Breakdown tests on capacitors sample the cumulative hazard $H=-\ln(1-F)$, with $F$ the failed fraction, near unity. A product with a thousand times the area, of which 0.01 percent may fail, needs the time at which one test capacitor has reached only $H=10^{-7}$. What matters about a disturbance is therefore how fast its effect grows on the way down.

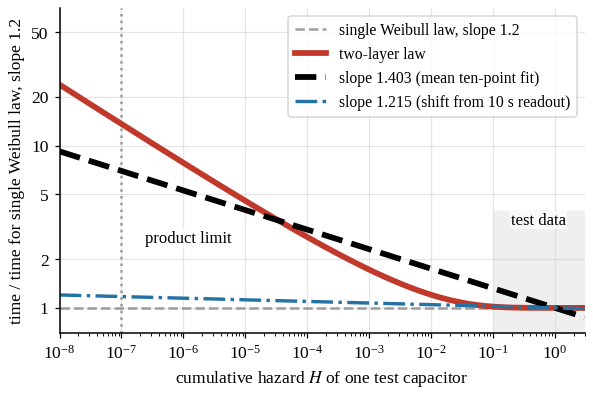

The reference is a Weibull law of slope $\beta=1.2$, an illustrative value for a thin HfO₂/SiO₂ stack. If the slope is replaced by $b$ and the scale is kept, the time changes by the factor $H^{1/b-1/\beta}$, a straight line through unity at $H=1$. For a small relative slope error $\varepsilon$, this factor is about $\exp[(\varepsilon/\beta)\ln(1/H)]$. At the product limit $\ln(1/H)\approx16$, so each percent of slope costs about 13 percent of lifetime.

This fixes the rank of the two straight lines. Reading the capacitors only every 10 s, with each failure assigned to the reading that detects it, raises the mean slope by 1.2 percent. The blue line stays within about 20 percent of the reference at the product limit, which is negligible beside the other two. The black line carries the small-sample bias of maximum likelihood, 17 percent in simulated sets of ten. It has already left unity at the lower edge of the grey band, and it gains about a third per decade.

The red curve has a different origin: a cell fails only when both of its layers have broken, here independently and with assumed parameters for the high-k layer. Across the grey band it is almost indistinguishable from the reference. Now take its rise over the two leftmost decades, close to a factor of 3. The local exponent is $-\tfrac12\log_{10}3\approx-0.24$, so the local Weibull slope is $1/(0.83-0.24)\approx1.7$. That is the sum of 1.2 and the high-k layer's early-time slope of 0.5, as expected when two rare events must coincide.

The crossing of red and black divides the range. To its right, the mean slope bias is the larger effect; to its left, the second layer is, and its lead widens with every decade. Compare the position of the crossing with that of the dotted line: more than two decades of the extrapolation belong to the effect that the test data barely register.

The two effects also differ in sense. Black is an error of the estimate, and it promises too long a life if the single Weibull law holds. Red is a change in the true life, which an extrapolation at slope 1.2 would underestimate. Nor does black bound the error of one experiment: for sets of ten, the 5th and 95th percentiles of the fitted slope lie at 0.74 and 1.82 times the true value, a scatter wider than the bias itself.